\section*{Length and velocity forms of the oscillator strength in the Casida formalism}

The oscillator strength is the dimensionless weight of an excitation in the dipole absorption spectrum. It can be built from the charge that the transition displaces (the length form), from the current that it carries (the velocity form), or from one factor of each (the mixed form). We prove in two ways that linear-response time-dependent density functional theory gives the same value for all three, under the premises set out below. The first proof is matrix algebra on the Casida equations. The second follows the conservation of charge in space and time.

\subsection*{Premises and statement}

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr and energies in hartree. The system is finite, with fixed nuclei, a closed-shell ground state, no magnetic field and no spin--orbit coupling. Its Kohn--Sham orbitals are real and orthonormal and obey
\begin{equation}
h\phi_p=\varepsilon_p\phi_p,\qquad h=-\tfrac12\nabla^2+v_s(\mathbf r).
\label{eq:ks}
\end{equation}
The potential $v_s$ is local: it multiplies a function by a real number at each point. Indices $i,k$ label the doubly occupied orbitals, which are bound and decay fast enough for surface terms to vanish. Indices $a,b$ label the empty orbitals, continuum included. Together the orbitals form a complete set, and the gaps $\Delta_{ia}=\varepsilon_a-\varepsilon_i$ are positive.

A small change $\delta n$ of the electron density changes the potential by
\begin{equation}
\delta v_s(\mathbf r,t)=\int f_{\rm Hxc}(\mathbf r,\mathbf r')\,\delta n(\mathbf r',t)\,d^3r'.
\label{eq:kernel}
\end{equation}
The Hartree and exchange-correlation kernel $f_{\rm Hxc}$ is taken to be real, symmetric and independent of frequency. It couples the orbital pairs $ia$ and $kb$ through
\begin{equation}
\Gamma_{ia,kb}=\iint\phi_i(\mathbf r)\phi_a(\mathbf r)\,f_{\rm Hxc}(\mathbf r,\mathbf r')\,\phi_k(\mathbf r')\phi_b(\mathbf r')\,d^3r\,d^3r'.
\end{equation}
Let $\Delta$ be the diagonal matrix of the gaps. For singlet excitations set $A=\Delta+2\Gamma$ and $B=2\Gamma$, where the factor 2 counts the spins. The Casida equations for the excitation energy $\omega$ are
\begin{equation}
AX+BY=\omega X,\qquad BX+AY=-\omega Y.
\label{eq:casida}
\end{equation}
The vector $X$ holds the amplitudes for promoting an electron from $i$ to $a$, and $Y$ holds those for the reverse process. We take $A+B$ to be positive definite and consider a real solution with $\omega>0$, normalised by $(X+Y)^{T}(X-Y)=1$.

With $\mathbf r_{ia}=\langle i|\mathbf r|a\rangle$ and $\nabla_{ia}=\langle i|\nabla|a\rangle$, define two transition moments,
\begin{equation}
\mathbf d=\sqrt2\sum_{ia}\mathbf r_{ia}(X+Y)_{ia},\qquad
\mathbf g=\sqrt2\sum_{ia}\nabla_{ia}(X-Y)_{ia}.
\label{eq:moments}
\end{equation}
Here $\mathbf d$ is the transition dipole. Since the momentum operator is $\mathbf p=-\mathrm i\nabla$, the transition momentum is $-\mathrm i\mathbf g$. The length, mixed and velocity strengths are
\begin{equation}
f_L=\tfrac23\,\omega|\mathbf d|^2,\qquad
f_M=\tfrac23\,\mathbf d\cdot\mathbf g,\qquad
f_V=\frac{2|\mathbf g|^2}{3\omega}.
\label{eq:strengths}
\end{equation}
The statement to be proved is
\begin{equation}
\mathbf g=\omega\,\mathbf d.
\label{eq:result}
\end{equation}
It says that the transition momentum has $\omega$ times the magnitude of the transition dipole. Inserting it into Eq.~\eqref{eq:strengths} gives $f_L=f_M=f_V$ for each excitation separately.

\subsection*{First derivation: a commutator and a matrix identity}

\paragraph{Step 1: relate position to momentum.}
Let $u$ be a smooth function and $z$ one Cartesian coordinate. The product rule gives $\nabla^2(zu)=z\nabla^2u+2\,\partial_zu$. A local potential commutes with $z$, so $h(zu)-z\,hu=-\partial_zu$. For the three coordinates together,
\begin{equation}
[h,\mathbf r]=-\nabla=-\mathrm i\mathbf p.
\label{eq:comm}
\end{equation}

\paragraph{Step 2: take matrix elements.}
Place the commutator between an occupied and an empty orbital. By Eq.~\eqref{eq:ks}, $h$ acting to the left gives $\varepsilon_i$ and acting to the right gives $\varepsilon_a$. Hence $(\varepsilon_i-\varepsilon_a)\mathbf r_{ia}=-\nabla_{ia}$, or
\begin{equation}
\nabla_{ia}=\Delta_{ia}\,\mathbf r_{ia}.
\label{eq:pair}
\end{equation}
This has the form of Eq.~\eqref{eq:result}, but for a single pair and with the orbital gap in place of the excitation energy. The next step converts the one into the other.

\paragraph{Step 3: separate sum and difference.}
Adding and subtracting the two Casida equations gives
\begin{equation}
(A+B)(X+Y)=\omega(X-Y),\qquad (A-B)(X-Y)=\omega(X+Y).
\label{eq:sumdiff}
\end{equation}
The coupling $2\Gamma$ enters $A$ and $B$ alike and cancels in their difference, so $A-B=\Delta$. The second equation therefore reads, pair by pair,
\begin{equation}
\Delta_{ia}(X-Y)_{ia}=\omega\,(X+Y)_{ia}.
\label{eq:amp}
\end{equation}

\paragraph{Step 4: combine.}
Insert Eq.~\eqref{eq:pair} into the definition of $\mathbf g$ and then use Eq.~\eqref{eq:amp}:
\begin{equation}
\mathbf g=\sqrt2\sum_{ia}\mathbf r_{ia}\,\Delta_{ia}(X-Y)_{ia}
=\omega\sqrt2\sum_{ia}\mathbf r_{ia}(X+Y)_{ia}=\omega\,\mathbf d.
\end{equation}
This proves Eq.~\eqref{eq:result}. The coupling shifts $\omega$ away from the gaps, and it changes the ratio of $X+Y$ to $X-Y$ in each pair by the factor that compensates for the shift.

\subsection*{Second derivation: conservation of charge}

\paragraph{Step 1: obtain the continuity equation.}
Start from the time-dependent Kohn--Sham equation,
\begin{equation}
\mathrm i\,\partial_t\psi_i=H\psi_i,\qquad H=-\tfrac12\nabla^2+v_s(\mathbf r,t),
\label{eq:tdks}
\end{equation}
with a real local potential. The density and particle current of the orbitals are
\begin{equation}
n=2\sum_i|\psi_i|^2,\qquad \mathbf j=2\sum_i\operatorname{Im}(\psi_i^*\nabla\psi_i).
\label{eq:nj}
\end{equation}
Equation~\eqref{eq:tdks} gives $\partial_t|\psi_i|^2=2\operatorname{Im}(\psi_i^*H\psi_i)$. The potential contributes the real quantity $v_s|\psi_i|^2$ to the bracket and drops out. The kinetic part leaves $-\operatorname{Im}(\psi_i^*\nabla^2\psi_i)$, which equals $-\nabla\cdot\operatorname{Im}(\psi_i^*\nabla\psi_i)$ because $|\nabla\psi_i|^2$ is real. Summing over the orbitals,
\begin{equation}
\partial_tn+\nabla\cdot\mathbf j=0.
\label{eq:cont}
\end{equation}

\paragraph{Step 2: describe an excitation as a free oscillation.}
Let the orbitals oscillate about the ground state with a small real amplitude $\lambda$ and no driving field:
\begin{equation}
\psi_i=e^{-\mathrm i\varepsilon_it}\Bigl[\phi_i+\frac{\lambda}{\sqrt2}\bigl(\alpha_ie^{-\mathrm i\omega t}+\beta_ie^{\mathrm i\omega t}\bigr)\Bigr].
\label{eq:mode}
\end{equation}
The real functions $\alpha_i$ and $\beta_i$ are orthogonal to the occupied orbitals. The first-order solution also contains admixtures of occupied orbitals. Since Eq.~\eqref{eq:tdks} preserves overlaps, these amount to a unitary mixing within the occupied set. Such a mixing leaves both sums in Eq.~\eqref{eq:nj} unchanged, so we omit it.

The term of order $\lambda$ in the bracket has real part $\lambda(\alpha_i+\beta_i)\cos\omega t/\sqrt2$ and imaginary part $-\lambda(\alpha_i-\beta_i)\sin\omega t/\sqrt2$. To first order the real part changes the density and the imaginary part produces the current:
\begin{equation}
\delta n=2\lambda\,\rho\cos\omega t,\qquad \mathbf j=-2\lambda\,\mathbf J\sin\omega t,
\label{eq:osc}
\end{equation}
with the transition density and transition current
\begin{align}
\rho&=\sqrt2\sum_i\phi_i(\alpha_i+\beta_i),\label{eq:rho}\\
\mathbf J&=\frac1{\sqrt2}\sum_i\bigl[\phi_i\nabla(\alpha_i-\beta_i)-(\alpha_i-\beta_i)\nabla\phi_i\bigr].\label{eq:J}
\end{align}

\paragraph{Step 3: identify the oscillation with a Casida solution.}
By completeness we can write $\alpha_i=\sum_aX_{ia}\phi_a$ and $\beta_i=\sum_aY_{ia}\phi_a$. Insert Eq.~\eqref{eq:mode} into Eq.~\eqref{eq:tdks}, with $\delta v_s$ from Eq.~\eqref{eq:kernel}, and project the terms of order $\lambda$ on $\phi_a$. The coefficients of $e^{-\mathrm i\omega t}$ and $e^{\mathrm i\omega t}$ give
\begin{equation}
\omega X=\Delta X+2\Gamma(X+Y),\qquad -\omega Y=\Delta Y+2\Gamma(X+Y).
\end{equation}
These are the Casida equations~\eqref{eq:casida}. The projections on the occupied orbitals fix the unitary mixing, and no other direction remains. Each Casida solution thus satisfies Eq.~\eqref{eq:tdks} to first order at every point, and so it obeys Eq.~\eqref{eq:cont}.

\paragraph{Step 4: apply continuity and take the first moment.}
With Eq.~\eqref{eq:osc}, both terms of Eq.~\eqref{eq:cont} carry the factor $-2\lambda\sin\omega t$. Removing it leaves
\begin{equation}
\nabla\cdot\mathbf J+\omega\rho=0.
\label{eq:local}
\end{equation}
Multiply by $\mathbf r$ and integrate over space. Integration by parts turns $\int\mathbf r\,(\nabla\cdot\mathbf J)\,d^3r$ into $-\int\mathbf J\,d^3r$, so
\begin{equation}
\int\mathbf J\,d^3r=\omega\int\mathbf r\,\rho\,d^3r.
\end{equation}
By Eq.~\eqref{eq:rho}, the integral on the right is $\mathbf d$. On the left, another integration by parts shows that the two terms of Eq.~\eqref{eq:J} contribute equally. Their sum is $\sqrt2\sum_i\int\phi_i\nabla(\alpha_i-\beta_i)\,d^3r$, which is $\mathbf g$. This proves Eq.~\eqref{eq:result} again.

\subsection*{What each route assumes}

\paragraph{The algebraic route.}
This route rests on two equalities. The first, $A-B=\Delta$, requires that the potential respond through the density, as in Eq.~\eqref{eq:kernel}, and that both $A$ and $B$ be kept. It holds in a basis of any size. The second, Eq.~\eqref{eq:pair}, requires a local potential and orbitals that are eigenfunctions of $h$ itself. The values of $\Gamma$ never enter. A different kernel therefore satisfies Eq.~\eqref{eq:result} equally well, and agreement of the three strengths does not establish that the kernel is accurate.

In a finite orthonormal basis, let $P$ project on the basis and let $Q=1-P$ project on what is missing. The orbitals are now eigenfunctions of $PhP$. Insert $P+Q$ between the factors of the commutator in Eq.~\eqref{eq:comm}. The $P$ terms reproduce the gap and the $Q$ terms remain:
\begin{equation}
\nabla_{ia}=\Delta_{ia}\mathbf r_{ia}+\mathbf s_{ia},\qquad
\mathbf s_{ia}=\langle i|\,\mathbf rQh-hQ\mathbf r\,|a\rangle.
\end{equation}
Since Eq.~\eqref{eq:amp} still holds, the mismatch is
\begin{equation}
\mathbf g-\omega\mathbf d=\sqrt2\sum_{ia}\mathbf s_{ia}(X-Y)_{ia}.
\label{eq:basis}
\end{equation}
Each term of $\mathbf s_{ia}$ is the overlap of two pieces that lie outside the basis, one produced by $h$ and one by $\mathbf r$.

If $h$ contains a fixed real nonlocal operator $V$, such as a nonlocal pseudopotential, the commutator becomes $-\nabla+[V,\mathbf r]$. In a complete basis the proof then goes through with $\nabla+[\mathbf r,V]$ in place of $\nabla$ in the definition of $\mathbf g$.

\paragraph{The continuity route.}
This route requires that the equation of motion hold at every point, that the potential be real and local at every instant, and that surface terms vanish. It uses neither Eq.~\eqref{eq:pair} nor Eq.~\eqref{eq:amp}. Its result is stronger, because Eq.~\eqref{eq:local} constrains the current point by point, whereas Eq.~\eqref{eq:result} is the first moment of that constraint.

If the equation of motion has an extra term, $\mathrm i\,\partial_t\psi_i=H\psi_i+G_i$, its first step gives
\begin{equation}
\partial_tn+\nabla\cdot\mathbf j=4\sum_i\operatorname{Im}(\psi_i^*G_i).
\end{equation}
A finite basis corresponds to $G_i=-QH\psi_i$ and a nonlocal operator to $G_i=V\psi_i$. Each acts as a source in the continuity equation.

\paragraph{Both routes need the amplitudes $Y$.}
The Tamm--Dancoff approximation (TDA) sets $Y=0$ and solves $AX=\omega_TX$ with $X^TX=1$. Because $A=\Delta+B$, Eq.~\eqref{eq:amp} is replaced by $\Delta X=\omega_TX-BX$. Even in a complete basis the algebraic route then gives
\begin{equation}
\mathbf g-\omega_T\mathbf d=-\sqrt2\sum_{ia}\mathbf r_{ia}(BX)_{ia}.
\label{eq:tda}
\end{equation}
In the continuity route, $Y=0$ leaves the $e^{\mathrm i\omega t}$ part of the equation of motion unsatisfied by the amount $BX$. To find the resulting source, take the divergence of Eq.~\eqref{eq:J} and use $\phi_i\nabla^2\phi_a-\phi_a\nabla^2\phi_i=-2\Delta_{ia}\phi_i\phi_a$, which follows from Eq.~\eqref{eq:ks}:
\begin{equation}
\nabla\cdot\mathbf J+\omega_T\rho=\sqrt2\sum_{ia}(BX)_{ia}\,\phi_i\phi_a.
\end{equation}
Neither right-hand side contains $Q$, so completing the basis does not remove them.

\subsection*{Example: a model of the H$_2$ B state in growing basis sets}

We model the process gas H$_2$ by two electrons that move along the bond axis $z$, with protons at $z=\pm R/2$. The interaction, the Kohn--Sham potential and the kernel are assumed to be
\begin{align}
w(z)&=(z^2+\sigma^2)^{-1/2},\\
v_s(z)&=-\tfrac12\bigl[w(z-R/2)+w(z+R/2)\bigr],\\
f_{\rm Hxc}(z,z')&=\tfrac12\,w(z-z').
\end{align}
In this potential each proton is screened by half an electron. In this kernel exchange cancels half of the Hartree term, which removes the self-interaction of two electrons in one orbital. We assume a bond length $R=1.4$ bohr and a softening length $\sigma=1.0$ bohr. All numbers below belong to this model.

The occupied orbital $\phi_1$ is even in $z$. The kernel conserves parity, so excitations into odd orbitals form a closed block. Its lowest root stands for the B state, the label of the lowest ${}^1\Sigma_u^+$ state of H$_2$. The moments have $z$ components $d$ and $g$, which we insert into Eq.~\eqref{eq:strengths} as it stands.

The basis consists of an even number $N$ of Hermite--Gaussian functions centred on the bond,
\begin{equation}
\chi_m(z)=\frac{H_m(z/\ell)\,e^{-z^2/2\ell^2}}{\sqrt{2^m\,m!\,\ell\sqrt\pi}},\qquad m=0,\dots,N-1,
\end{equation}
where $H_m$ is a Hermite polynomial and the width is assumed to be $\ell=2.0$ bohr. The matrices of position, gradient and kinetic energy follow from
\begin{align}
z\chi_m&=\ell\Bigl[\sqrt{m/2}\,\chi_{m-1}+\sqrt{(m+1)/2}\,\chi_{m+1}\Bigr],\label{eq:ladder}\\
\chi_m'&=\ell^{-1}\Bigl[\sqrt{m/2}\,\chi_{m-1}-\sqrt{(m+1)/2}\,\chi_{m+1}\Bigr].
\end{align}
Integrals containing $w$ are taken by the midpoint rule on a symmetric grid of 64 points with an assumed spacing of 0.5 bohr. The functions $v_s$ and $f_{\rm Hxc}$ stay fixed as $N$ grows.

For $N=2$ there is a single pair, with position element $\ell/\sqrt2$ and gradient element $1/(\sqrt2\,\ell)$. Equation~\eqref{eq:sumdiff} and the normalisation give $\omega=\sqrt{\Delta(\Delta+4\Gamma)}$, $X+Y=\sqrt{\Delta/\omega}$ and $X-Y=\sqrt{\omega/\Delta}$. Therefore
\begin{equation}
d=\ell\sqrt{\Delta/\omega},\qquad g=\frac1\ell\sqrt{\omega/\Delta},\qquad
\frac{f_V}{f_L}=\frac1{(\ell^2\Delta)^2}.
\end{equation}
In the TDA, $\Delta+2\Gamma$ replaces $\Delta$ in the last ratio. The model has $\Delta=0.3301$ hartree and $\Gamma=0.0673$ hartree in this basis. These values give the first row of the table, and numerical solution in the larger bases gives the other rows.

\begin{center}
\begin{tabular}{rcccccc}
\hline
$N$ & $\omega$ (eV) & $f_L$ & $f_M$ & $f_V$ & $f_V/f_L$ & $f_V/f_L$ (TDA)\\
\hline
2 & 12.10 & 0.8803 & 0.6667 & 0.5049 & 0.5735 & 0.2895\\
6 & 11.12 & 0.5804 & 0.5660 & 0.5520 & 0.9509 & 0.5403\\
12 & 11.02 & 0.5330 & 0.5332 & 0.5335 & 1.0008 & 0.5746\\
24 & 11.01 & 0.5288 & 0.5288 & 0.5287 & 0.9999 & 0.5741\\
\hline
\end{tabular}
\end{center}

With the full Casida equations, the deviation of $f_V/f_L$ from one at $N=24$ is less than a hundredth of that at $N=2$. Equation~\eqref{eq:basis} accounts for the mismatch. By Eq.~\eqref{eq:ladder}, $z\phi_1$ lies inside the basis, and the one function that $z$ carries outside is the last, with $Qz\chi_{N-1}=\ell\sqrt{N/2}\,\chi_N$. If $\mu$ is the coefficient of $\chi_{N-1}$ in $\alpha_1-\beta_1$, then
\begin{equation}
g-\omega d=-\ell\sqrt N\,\mu\,\langle\chi_N|h|\phi_1\rangle.
\end{equation}
For $N=6$ the right-hand side divided by $\omega d$ is $-0.02484$, and the moments themselves give $g/(\omega d)-1=-0.02484$.

In the TDA at $N=24$, the moments give $g/(\omega_Td)-1=-0.242$. The right-hand side of Eq.~\eqref{eq:tda} divided by $\omega_Td$ is $-0.242$, so this mismatch comes from dropping $Y$.

To test continuity point by point, divide the root-mean-square value of $dJ/dz+\omega\rho$ on the grid by that of $\omega\rho$. At $N=24$ this residual is 2.4\,\% for the full equations and 43.2\,\% for the TDA, evaluated with $\omega_T$. For the full equations it exceeds the mismatch $|g/(\omega d)-1|$ of 0.006\,\%. In this basis the length and velocity moments therefore agree more closely than the transition density obeys continuity.

Where along the bond axis does continuity fail? The figure compares $-dJ/dz$ at the grid points with $\omega\rho$, interpolated between them, for $N=24$, $R=1.4$ bohr and $\sigma=1.0$ bohr; both are odd in $z$, so only positive $z$ is shown. With the full equations the points follow the curve closely, as Eq.~\eqref{eq:local} demands, whereas in the TDA they fall well below $\omega_T\rho$ where the transition density is largest.

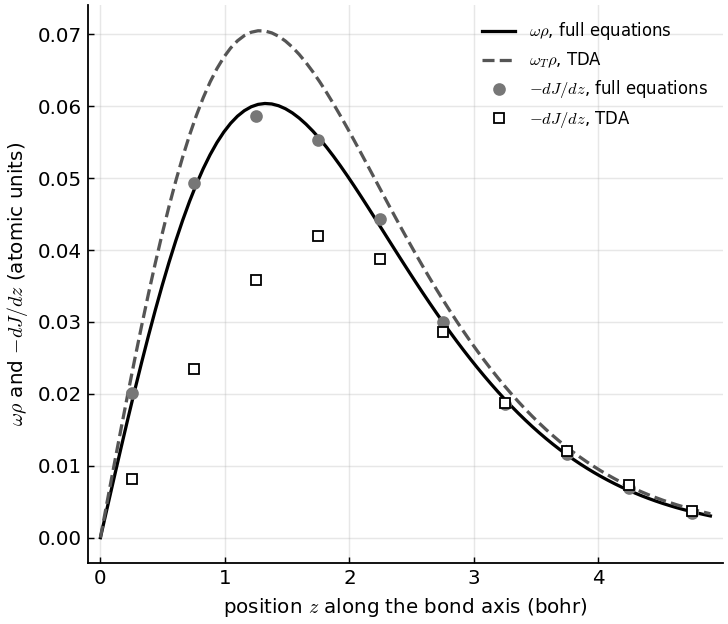

